# Sampling errors of the projected range and the straggle

## Premises and notation

A Monte Carlo run of an implant returns the depths $x_1,\dots,x_M$ at which $M\ge 2$ ions have stopped. I take the beam normal to the surface and measure depth along it, from the surface inward. I want the run-to-run scatter of the mean depth and of the width computed from this list, under three premises.

1. The number $M$ is fixed before the run and counts stopped ions, each with the same weight.
2. The depths are independent and share one distribution. Each ion enters the same target, unchanged by earlier ions, and is followed with its own independent random numbers.
3. This distribution has a nonzero variance and a finite fourth moment.

With $\mathrm E$ for the expectation, I define the projected range $R_p$, the straggle $s$ and the kurtosis $b$ of the simulated distribution by

$$
R_p=\mathrm E\,x,\qquad s^2=\mathrm E\,(x-R_p)^2,\qquad b=\frac{\mathrm E\,(x-R_p)^4}{s^4}.
$$

This is the non-excess kurtosis, so a Gaussian has $b=3$. From one run I form the estimators

$$
\hat R=\frac1M\sum_{i=1}^M x_i,\qquad S^2=\frac1{M-1}\sum_{i=1}^M\bigl(x_i-\hat R\bigr)^2,\qquad S=\sqrt{S^2}. \tag{1}
$$

The standard error $\sigma(\cdot)$ of an estimator is its standard deviation over independent runs. The sign $\simeq$ means that the ratio of the two sides tends to 1 as $M\to\infty$ with the depth distribution held fixed.

I work with the reduced depths $y_i=(x_i-R_p)/s$, for which

$$
\mathrm E\,y_i=0,\qquad \mathrm E\,y_i^2=1,\qquad \mathrm E\,(y_i^2-1)^2=b-2+1=b-1. \tag{2}
$$

The last expression is the mean of a square, so $b\ge1$. Equality requires $y_i=\pm1$, a distribution on two equally likely depths. I exclude that case and take $b>1$.

By premise 2, the expectation of a product factorises over distinct ions. Together with $\mathrm E\,y_i=0$ this gives a rule that I use repeatedly: a product of reduced depths has zero expectation if some index occurs in it just once.

## The mean range

Let $\bar y=M^{-1}\sum_i y_i$, so that $\hat R-R_p=s\bar y$. Since $\mathrm E\,\bar y=0$, the estimator $\hat R$ is unbiased. In the square of $\bar y$ the terms with $i\ne j$ drop out by the rule, and each of the $M$ diagonal terms contributes 1:

$$
\mathrm E\,\bar y^2=\frac1{M^2}\sum_{i,j}\mathrm E\,(y_iy_j)=\frac1M .
$$

Multiplying by $s^2$ and taking the root, I obtain for every $M$

$$
\boxed{\;\sigma(\hat R)=\frac{s}{\sqrt M}\;} \tag{3}
$$

## The estimated variance

The deviations $x_i-\hat R$ all contain the same $\hat R$, so I first rewrite $S^2$ in terms of the independent $y_i$. Since $x_i-\hat R=s(y_i-\bar y)$, the sum I need is

$$
\sum_i(y_i-\bar y)^2=\sum_i y_i^2-\frac1M\Bigl(\sum_i y_i\Bigr)^2=\frac{M-1}{M}\sum_i y_i^2-\frac2M\sum_{i<j}y_iy_j .
$$

Dividing by $M-1$ and subtracting 1 gives the relative error of the estimated variance,

$$
\delta\equiv\frac{S^2}{s^2}-1=A-B,\qquad A=\frac1M\sum_i(y_i^2-1),\qquad B=\frac{2}{M(M-1)}\sum_{i<j}y_iy_j . \tag{4}
$$

Here $\mathrm E\,A=0$ by (2) and $\mathrm E\,B=0$ by the rule. Hence $\mathrm E\,\delta=0$, and $S^2$ is unbiased. The mean square of $\delta$ has three parts.

**The square of $A$.** This is the square of an average of $M$ independent terms, each with zero mean and, by (2), variance $b-1$. Therefore $\mathrm E\,A^2=(b-1)/M$.

**The square of $B$.** Its terms are $y_iy_jy_ly_m$ with $i<j$ and $l<m$. If the two pairs differ, some index occurs once and the expectation vanishes. If they coincide, the expectation is $\mathrm E\,y_i^2\;\mathrm E\,y_j^2=1$. There are $M(M-1)/2$ pairs, so

$$
\mathrm E\,B^2=\frac{4}{M^2(M-1)^2}\cdot\frac{M(M-1)}{2}=\frac{2}{M(M-1)} .
$$

**The cross term.** The terms of $AB$ are $(y_l^2-1)\,y_iy_j$ with $i<j$. The index $l$ can match at most one of $i$ and $j$, so the other occurs once. Thus $\mathrm E\,(AB)=0$.

Adding the three parts, I have for every $M\ge2$

$$
\mathrm E\,\delta^2=\frac{\operatorname{Var}S^2}{s^4}=\frac{b-1}{M}+\frac{2}{M(M-1)} . \tag{5}
$$

In particular, $M\,\mathrm E\,\delta^2\to b-1$ as $M\to\infty$.

## From the variance to the straggle

Let $\eta=S/s-1$ be the relative error of the estimated straggle. From $(1+\eta)^2=1+\delta$ and $S\ge0$ I get two identities:

$$
\delta=2\eta+\eta^2,\qquad \eta=\frac{\delta}{1+\sqrt{1+\delta}} . \tag{6}
$$

The denominator is at least 1, so $|\eta|\le|\delta|$ in every run. I now find the limiting distribution of $\eta$, then its mean square, and last its mean.

**Limiting distribution.** The terms of $A$ are independent and identically distributed with finite variance. By the central limit theorem, $\sqrt M\,A$ converges in distribution to a Gaussian variable $Z$ with zero mean and variance $b-1$. Since $M\,\mathrm E\,B^2=2/(M-1)\to0$, Chebyshev's inequality makes $\sqrt M\,B$ tend to zero in probability. Slutsky's theorem then gives $\sqrt M\,\delta\to Z$ in distribution.

By (5) and Chebyshev's inequality, $\delta$ itself tends to zero in probability, so the denominator in (6) tends to 2. A second use of Slutsky's theorem gives

$$
\sqrt M\,\eta\;\to\;\frac Z2\quad\text{in distribution}. \tag{7}
$$

**Mean square.** To pass from (7) to a moment I use the theorem on uniform integrability. For non-negative integrable variables that converge in distribution to an integrable limit, convergence of the means to the mean of the limit is equivalent to uniform integrability of the sequence.

The variables $M\delta^2$ converge in distribution to $Z^2$, and by (5) their means converge to $b-1=\mathrm E\,Z^2$. They are therefore uniformly integrable. The variables $M\eta^2$ are bounded by $M\delta^2$, so they are uniformly integrable too. Applying the theorem in the other direction, with (7), I find

$$
M\,\mathrm E\,\eta^2\;\to\;\frac{\mathrm E\,Z^2}{4}=\frac{b-1}{4}. \tag{8}
$$

**Mean.** I take the expectation of the first identity in (6) and use $\mathrm E\,\delta=0$. This gives $\mathrm E\,\eta=-\tfrac12\mathrm E\,\eta^2$ for every $M\ge2$. The estimated straggle is thus too small on average, with the bias

$$
\mathrm E\,S-s=-\frac s2\,\mathrm E\,\eta^2\simeq-\,s\,\frac{b-1}{8M}. \tag{9}
$$

The variance of $\eta$ now follows from its first two moments:

$$
\operatorname{Var}\eta=\mathrm E\,\eta^2-(\mathrm E\,\eta)^2=\mathrm E\,\eta^2\,\Bigl(1-\tfrac14\mathrm E\,\eta^2\Bigr).
$$

By (8) the bracket tends to 1. Since $\sigma(S)=s\sqrt{\operatorname{Var}\eta}$, I arrive at

$$
\boxed{\;\sigma(S)\simeq s\sqrt{\frac{b-1}{4M}}\;} \tag{10}
$$

This holds under premises 1 to 3 with $b>1$, as $M\to\infty$. The bias (9) falls as $1/M$ and the standard error as $1/\sqrt M$, so their ratio tends to zero.

## Consequences for a run

For a Gaussian profile, (10) becomes $\sigma(S)\simeq s/\sqrt{2M}$. At the same $s$ and $M$, a profile of kurtosis $b$ has an asymptotic straggle error that is $\sqrt{(b-1)/2}$ times this value, while its range error (3) is unchanged.

To reach a relative standard error $\varepsilon$, I set $\sigma(\hat R)/R_p=\varepsilon$ in (3) and $\sigma(S)/s=\varepsilon$ in (10). Solving for the number of ions gives

$$
M_R=\frac{s^2}{\varepsilon^2R_p^2},\qquad M_S=\frac{b-1}{4\varepsilon^2}, \tag{11}
$$

where the second count is the leading term for $\varepsilon\to0$.

## A profile with a channelling tail

I represent a phosphorus implant along a channelling direction of silicon by a model with four assumed parameters, $k$, $\theta$, $f$ and $L$. The stopping depth is

$$
x=x_0+\chi t ,
$$

with three independent random variables. The depth $x_0$ describes the main peak and has the gamma density $x_0^{k-1}e^{-x_0/\theta}/[\Gamma(k)\,\theta^k]$ for $x_0>0$. The switch $\chi$ equals 1 for a channelled ion, with probability $f$, and 0 otherwise. The extra depth $t$ of a channelled ion is exponentially distributed with mean $L$.

For $u<\min(1/\theta,1/L)$, integration over these densities gives

$$
\mathrm E\,e^{ux_0}=(1-\theta u)^{-k},\qquad \mathrm E\,e^{u\chi t}=1-f+\frac{f}{1-Lu}=\frac{1-(1-f)Lu}{1-Lu}.
$$

Both are finite near $u=0$, so all moments exist and premise 3 is met. By independence their logarithms add:

$$
\ln\mathrm E\,e^{ux}=-k\ln(1-\theta u)-\ln(1-Lu)+\ln\bigl[1-(1-f)Lu\bigr].
$$

The cumulant $\kappa_n$ is the coefficient of $u^n/n!$ in this function. Expanding each term with $-\ln(1-z)=\sum_{n\ge1}z^n/n$, I find

$$
\kappa_n=(n-1)!\,\Bigl\{k\theta^n+\bigl[1-(1-f)^n\bigr]L^n\Bigr\}.
$$

The relations $R_p=\kappa_1$, $s^2=\kappa_2$ and $b=3+\kappa_4/\kappa_2^2$ then give

$$
R_p=k\theta+fL,\qquad s^2=k\theta^2+f(2-f)L^2,\qquad b=3+\frac{6\bigl\{k\theta^4+[1-(1-f)^4]L^4\bigr\}}{s^4}. \tag{12}
$$

To isolate the effect of the tail, I let $\theta\to0$ and then $f\to0$. The leading terms are $s^2=2fL^2$ and $\kappa_4=24fL^4$, so $fb\to6$. In this limit the relative error given by (10) becomes $\sqrt{3/(2fM)}$. It is set by $fM$, the expected number of channelled ions in the run.

## Numerical illustration

For the main peak I assume $k$ = 8 and $\theta$ = 5 nm, which give it a mean depth $k\theta$ of 40 nm and a width $\sqrt k\,\theta$ of 14.1 nm. For the tail I assume a channelled fraction $f$ = 0.02 and a mean extra depth $L$ = 200 nm. All results below belong to this model of phosphorus in silicon.

Equation (12) gives $R_p$ = 44 nm, $s$ = 42.2 nm and $b$ = 237. A run of $M$ = 100000 stopped ions contains on average 2000 channelled ones. Its errors, with those of the straggle evaluated from the large-$M$ forms, are:

| Quantity | Equation | Value (nm) | Relative to $R_p$ or $s$ (%) |
|---|---|---|---|
| Standard error of the range | (3) | 0.134 | 0.304 |
| Standard error of the straggle | (10) | 1.03 | 2.43 |
| Bias of the straggle | (9) | −0.0125 | −0.0295 |

The Gaussian expression $s/\sqrt{2M}$ would give 0.0944 nm for the standard error of the straggle, too small by a factor of 10.9.

For a target relative standard error of 1 %, equation (11) requires $M_R$ = 9200 ions for the range and $M_S$ = 5.9 × 10⁵ ions for the straggle. The run above therefore meets the target for the range and misses it for the straggle, which needs 64 times as many ions as the range for the same relative precision.

Equations (3) and (10), with the moments (12), give the relative errors $\sigma(\hat R)/R_p$ and $\sigma(S)/s$ that I plot against the channelled fraction $f$, keeping $M$ = 100000, $k$ = 8, $\theta$ = 5 nm and $L$ = 200 nm. As $f$ decreases, the straggle error rises roughly along the tail limit $\sqrt{3/(2fM)}$, passes through a maximum near the point where the tail and the main peak contribute equally to $s^2$, and then falls. Over the whole interval shown it lies above both the Gaussian expression and the range error, which stays below the 1 % target.

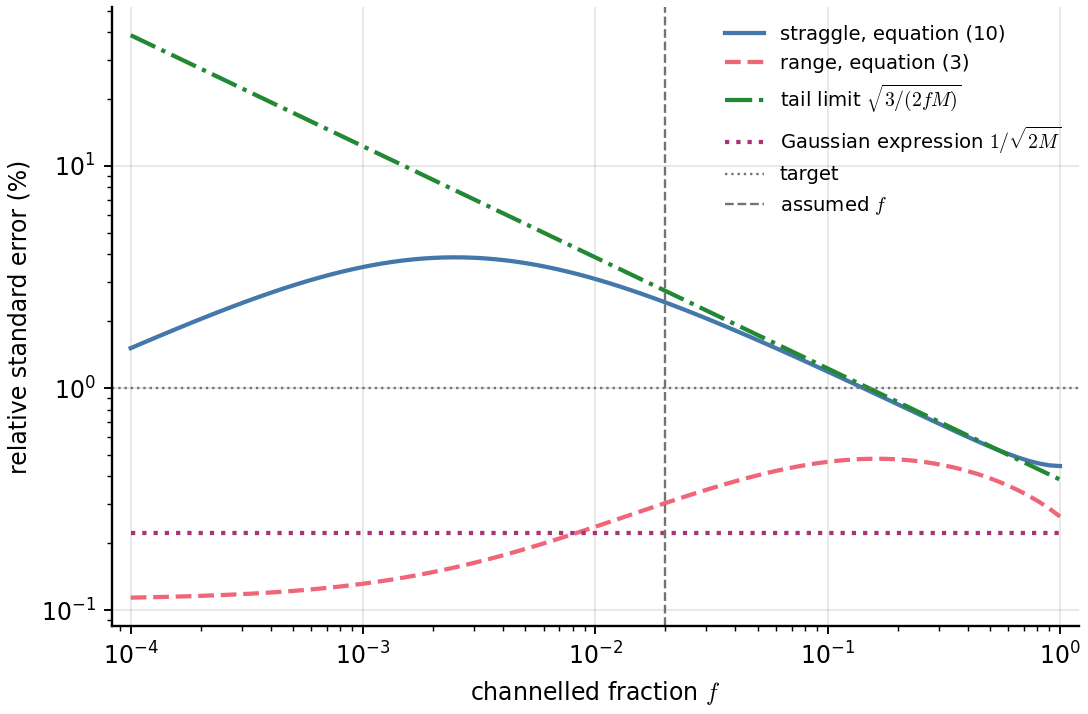

